# Cosine-modulated dressed spin in a Si/SiGe dot: which way does the leftover detuning go when something is changed?

**Question**

I model one electron spin in a natural Si/SiGe dot. The nuclear spins shift its Larmor frequency by a detuning $\delta$, which I take as static over many drive periods. A global microwave field, resonant with the unshifted spin, dresses it with the Rabi envelope

$$\Omega(t)=A\cos(2\pi t/T).$$

I know that $\delta$ cancels to first order over each period when $J_0(AT/2\pi)=0$, first at $AT/2\pi$ = 2.405. My period is $T$ = 1000 ns, and I assume $\delta/2\pi$ = 0.1 MHz.

Starting from that working point, I change one condition at a time:

1. The drive is 2% stronger, with the same $T$.
2. The period is 10% shorter, with the same $A$.
3. The period is halved and $A$ is doubled.
4. The detuning is doubled.
5. The envelope starts as a sine instead of a cosine.
6. The detuning drifts linearly during the period.

Can the sign and size of each effect be predicted from the Bessel condition, preferably before computing anything?

---

**Answer**

Changes 1 and 2 follow from the slope of $J_0$ at its zero. Changes 3 and 4 keep the zero and need the next order in $\delta$. Change 5 leaves the rotation angle alone, and change 6 breaks the premise of a static detuning.

## Conventions and the first-order result

Both $\Omega$ and $\delta$ are angular frequencies. In the frame rotating at the drive frequency, with the rotating-wave approximation,

$$\frac{H}{\hbar}=\frac{\delta}{2}\sigma_z+\frac{\Omega(t)}{2}\sigma_x .$$

Define $\omega=2\pi/T$, $\varphi=\omega t$, and two pure numbers:

$$z=\frac{A}{\omega}=\frac{AT}{2\pi},\qquad d=\frac{\delta}{\omega}=\frac{\delta T}{2\pi}.$$

The drive alone turns the spin about $x$ by $\theta=\int_0^t\Omega\,dt'=z\sin\varphi$. This angle returns to zero after each period. In the frame that follows this turning, what remains is

$$\frac{\tilde H}{\hbar}=\frac{\delta}{2}\left(\cos\theta\,\sigma_z+\sin\theta\,\sigma_y\right).$$

To first order in $\delta$, the evolution over one period depends on the averages of $\cos\theta$ and $\sin\theta$. The second average vanishes because $\sin(z\sin\varphi)$ is odd in $\varphi$. The first is

$$\frac1{2\pi}\int_0^{2\pi}\cos(z\sin\varphi)\,d\varphi=J_0(z).$$

The spin, viewed once per period, therefore has the effective detuning

$$\delta_{\rm eff}=J_0(z)\,\delta .$$

At the first zero, $z_0$ = 2.405, your period requires a peak Rabi frequency $A/2\pi$ = 2.40 MHz. The model has $d$ = 0.100.

Beyond first order, I use $\delta_{\rm eff}$ for the signed precession frequency of the one-period evolution: the spin turns by $\delta_{\rm eff}T$ per period, and the sign is followed continuously from small $\delta$.

## Change 1: a stronger drive

**Reasoning.** The slope of the average is

$$\frac{dJ_0}{dz}=-\frac1{2\pi}\int_0^{2\pi}\sin\varphi\,\sin(z\sin\varphi)\,d\varphi=-J_1(z).$$

For $0<z<\pi$ the two sines in the integrand have the same sign, so the slope is negative. Since $z_0$ lies in this interval, a stronger drive makes $\delta_{\rm eff}$ opposite in sign to $\delta$. A weaker drive leaves it with the sign of $\delta$. In a global field, two dots with amplitude errors of opposite sign thus precess in opposite senses for the same small detuning, to first order in $\delta$ and in the error.

**Calculation.** For a relative amplitude error $\epsilon$,

$$\frac{\delta_{\rm eff}}{\delta}\simeq-z_0J_1(z_0)\,\epsilon,$$

with $z_0J_1(z_0)$ = 1.25. The stronger drive gives −0.0250 from this linear rule and −0.0247 from $J_0$ itself. The leftover frequency is $\delta_{\rm eff}/2\pi$ = −2.47 kHz.

This translates into a coherence time if $\delta$ has a Gaussian distribution of zero mean and standard deviation $s_\delta$ over repeated runs. Keeping the first-order term, the average of $e^{iJ_0\delta t}$ is $\exp(-J_0^2s_\delta^2t^2/2)$. The undriven spin has the same expression with $J_0$ replaced by 1. The $1/e$ time is therefore longer than the undriven one by $1/|J_0(z)|$ = 40.5.

## Change 2: a shorter period at the same amplitude

**Reasoning.** The condition contains the product $AT$. Shortening $T$ lowers $z$ just as weakening the drive does, because the spin has less time to turn before the envelope changes sign. The leftover detuning now has the same sign as $\delta$.

**Calculation.** This change is larger, so I keep the curvature. Bessel's equation gives $J_0''(z)=J_1(z)/z-J_0(z)$, which becomes $J_1(z_0)/z_0$ at the zero. Hence

$$J_0\big(z_0(1+\epsilon)\big)\simeq-z_0J_1(z_0)\left(\epsilon-\frac{\epsilon^2}{2}\right).$$

For negative $\epsilon$ both terms contribute positively. The expansion gives 0.131, and $J_0$ gives 0.130. The leftover frequency is 13.0 kHz.

## Changes 3 and 4: the zero is kept, but the scale changes

**Reasoning.** Both changes leave $AT$ alone, so the first-order term stays zero. Two symmetries together tell us which power comes next.

The first is $\Omega(t+T/2)=-\Omega(t)$. Conjugating $H$ with $\sigma_z$ reverses the drive term and leaves $\delta$ alone. If $W$ is the evolution over the first half of the period, the second half is therefore $\sigma_zW\sigma_z$, and the whole period gives $(\sigma_zW)^2$. Since $\sigma_zW$ has determinant $-1$, its eigenvalues are $e^{-i\gamma}$ and $-e^{i\gamma}$ with $\gamma=\delta_{\rm eff}T/4$, so

$$\operatorname{tr}(\sigma_zW)=-2i\sin\frac{\delta_{\rm eff}T}{4}.$$

The second is that conjugating $H$ with $\sigma_x$ leaves the drive term alone and reverses $\delta$. It turns $W$ into $\sigma_xW\sigma_x$, and because $\sigma_x\sigma_z\sigma_x=-\sigma_z$, the trace changes sign. Hence

$$\delta_{\rm eff}(-\delta)=-\delta_{\rm eff}(\delta).$$

The trace is a power series in $\delta$ that vanishes at $\delta=0$, so $\delta_{\rm eff}$ is a power series with odd powers alone. The next possible term is cubic. At fixed $z$, the remaining time scale is $T$. Dimensions then require

$$\delta_{\rm eff}=-C\,d^2\,\delta=-C\,\frac{\delta^3T^2}{4\pi^2},$$

where $C$ is a pure number. At this order:

- halving $T$ while doubling $A$ divides the leftover frequency by 4;
- doubling $\delta$ multiplies the leftover frequency by 8, and its ratio to $\delta$ by 4.

The symmetries do not give the sign of $C$. That takes a calculation.

**Calculation.** Use the eigenstates $|\pm\rangle$ of $\sigma_x$, with phases chosen so that $\langle+|\sigma_z|-\rangle=1$. The matrix element of $\cos\theta\,\sigma_z+\sin\theta\,\sigma_y$ from $|-\rangle$ to $|+\rangle$ is

$$e^{iz\sin\varphi}=\sum_nJ_n(z)e^{in\varphi}.$$

Insert $\psi=e^{-iq\varphi}\sum_k(a_k|+\rangle+b_k|-\rangle)e^{ik\varphi}$ into the Schrödinger equation:

$$(q-k)a_k=\frac d2\sum_lJ_{k-l}\,b_l,\qquad (q-k)b_k=\frac d2\sum_lJ_{l-k}\,a_l .$$

All Bessel functions are taken at $z_0$, where $J_0=0$. Start from $a_0=b_0=1$, which is the spin state with $\sigma_z=+1$. For $k\neq0$ the first-order amplitudes are

$$a_k=-\frac d2\frac{J_k}{k},\qquad b_k=-\frac d2\frac{J_{-k}}{k}.$$

Putting these $a_l$ back into the second equation adds to $b_k$ the term

$$\frac{d^2}{4k}\sum_{l\ne0}\frac{J_{l-k}J_l}{l}.$$

Now take the first equation at $k=0$. The contribution of order $d^2$ is proportional to $\sum_{k\neq0}J_k^2/k$ and cancels in pairs $\pm k$. The following order is

$$q=\left(\frac d2\right)^3\sum_{k,l\neq0}\frac{J_{-k}J_{l-k}J_l}{kl}.$$

Since $q$ starts at order $d^3$, its appearance in $q-k$ does not affect this term. The precession frequency is $\delta_{\rm eff}=2q\omega$. Combining positive and negative indices with $J_{-n}=(-1)^nJ_n$ gives

$$C=\frac12\sum_{k,l\ge1}\frac{J_kJ_l}{kl}\left[J_{k+l}-(-1)^kJ_{l-k}\right],$$

which evaluates to $C$ = 0.151. It is positive, so the leftover precession is opposite to $\delta$. At your working point $\delta_{\rm eff}/\delta$ = −0.00151. Change 3 turns this into −3.77 × 10⁻⁴, and change 4 into −0.00604.

## A check without expanding in $\delta$

The unexpanded precession frequency comes from a matrix. In the original rotating frame, combine $e^{in\varphi}$ with spin up for even $n$ and with spin down for odd $n$. These components couple among themselves:

$$q\,c_n=\left[n+(-1)^n\frac d2\right]c_n+\frac z4\left(c_{n-1}+c_{n+1}\right).$$

The eigenvalue that starts from $q=0$ at $\delta=0$ gives $\delta_{\rm eff}/\delta=2q/d$. I cut the matrix off at $|n|$ = 12.

| Condition | $z$ | $d$ | leading term of $\delta_{\rm eff}/\delta$ | matrix value |
|---|---|---|---|---|
| working point | 2.405 | 0.100 | −0.00151 | −0.00151 |
| 1: stronger drive | 2.453 | 0.100 | −0.0247 | −0.0261 |
| 2: shorter period | 2.164 | 0.0900 | 0.130 | 0.129 |
| 3: half the period, doubled amplitude | 2.405 | 0.0500 | −3.77 × 10⁻⁴ | −3.77 × 10⁻⁴ |
| 4: detuning $2\delta$ | 2.405 | 0.200 | −0.00604 | −0.00600 |

The leading term is $J_0(z)$ in changes 1 and 2, and $-Cd^2$ in the other rows.

## Change 5: a sine start

**Reasoning.** A sine envelope is the same periodic drive entered at another moment. Let $U$ be the evolution over one period from the old starting time, and $V$ the evolution from the old to the new starting time. The new one-period evolution is $VUV^\dagger$. It has the same eigenvalues as $U$, hence the same rotation angle to every order in a static $\delta$. The rotation axis can change.

**Calculation.** For $\Omega=A\cos(\varphi+\beta)$, the accumulated angle is $\theta=z[\sin(\varphi+\beta)-\sin\beta]$. Its averages combine into

$$\left\langle e^{i\theta}\right\rangle=J_0(z)\,e^{-iz\sin\beta}.$$

The zero is independent of $\beta$. Away from it, a sine start ($\beta=-\pi/2$) replaces the first-order term $J_0\sigma_z$ by

$$J_0(z)\left(\cos z\,\sigma_z+\sin z\,\sigma_y\right).$$

Combine this with the stronger drive of change 1. The $z$ coefficient goes from −0.0247 to 0.0191, and a $y$ coefficient of −0.0157 appears. The $z$ part has changed sign, while the length of the vector is the same.

## Change 6: a drifting detuning

**Reasoning.** Let $\delta(t)=\delta_0+rt$. At $z_0$ the constant part cancels to first order. For the drift, look at where the detuning axis points. Since $0<z_0<\pi$, $\sin\theta$ is positive in the first half of the period and negative in the second. With $r>0$ the second half carries the larger detuning, so a negative rotation about $y$ is left over. The $z$ part vanishes: $\cos\theta$ is symmetric about $T/2$, which replaces $t$ in the integral by its mean $T/2$ and leaves a multiple of $J_0(z_0)=0$.

**Calculation.** Expanding $\sin(z_0\sin\varphi)$ in odd harmonics and integrating each against $\varphi$ gives the angle

$$\alpha_y=r\int_0^Tt\sin\theta\,dt=-\kappa\,rT^2,\qquad
\kappa=\frac1\pi\sum_{n\ge1,\;n\ \text{odd}}\frac{J_n(z_0)}{n},$$

with $\kappa$ = 0.187. Without the drive, the drift would add $rT^2/2$ about $z$. Its contribution is therefore reduced to a fraction $2\kappa$ = 0.375, not to zero.

For an assumed drift of $\delta/2\pi$ by 0.01 MHz during one period, $\alpha_y$ = −0.0118 rad. The undriven angle would be 0.0314 rad. If the linear drift continues, each period adds the same first-order angle, because the new starting value of $\delta$ cancels again.

## Using the signs together

A stronger drive and a finite detuning both push $\delta_{\rm eff}/\delta$ downwards. A slightly weaker drive can therefore offset the cubic term. Setting $-J_1(z_0)\Delta z-Cd^2=0$ gives

$$\Delta z=-\frac{C\,d^2}{J_1(z_0)} .$$

For your model this lowers the amplitude by 0.121%. In the matrix calculation, that adjustment removes more than nine tenths of the leftover precession at the working point. The correction contains $d^2$, so it has the same sign for positive and negative $\delta$.

The zero crossing moves towards a weaker drive as the detuning grows, and all the curves fall with increasing amplitude. Plotted is $\delta_{\rm eff}/\delta$ against the relative amplitude error $\epsilon$ at fixed $T$ = 1000 ns, from the matrix for $\delta/2\pi$ = 0.2 and 0.4 MHz, and from $J_0(z)$ for the limit of small $\delta$.

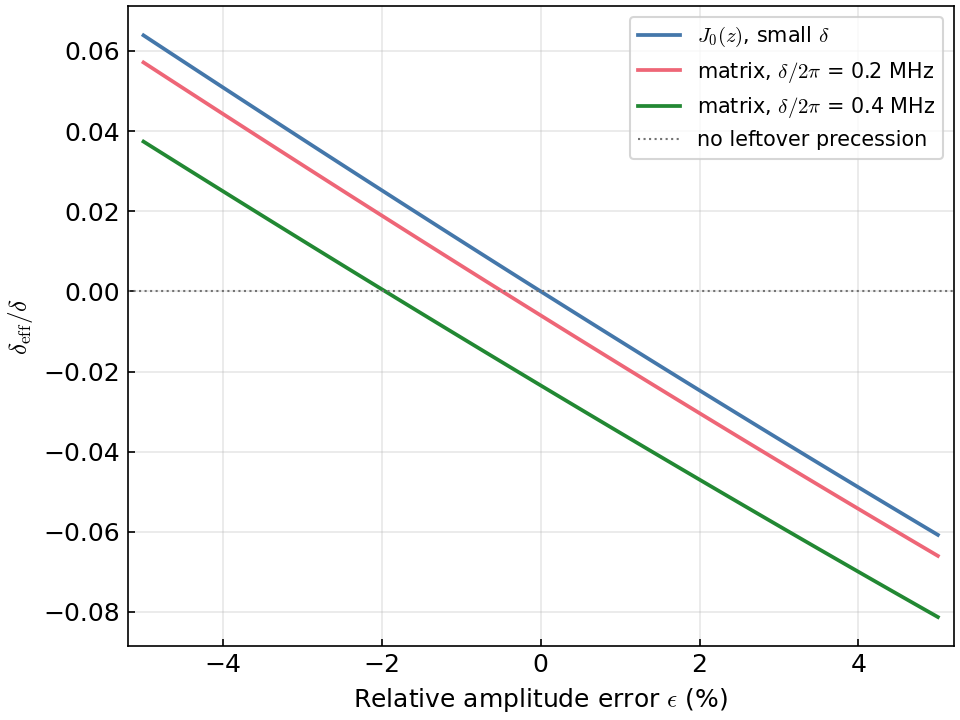

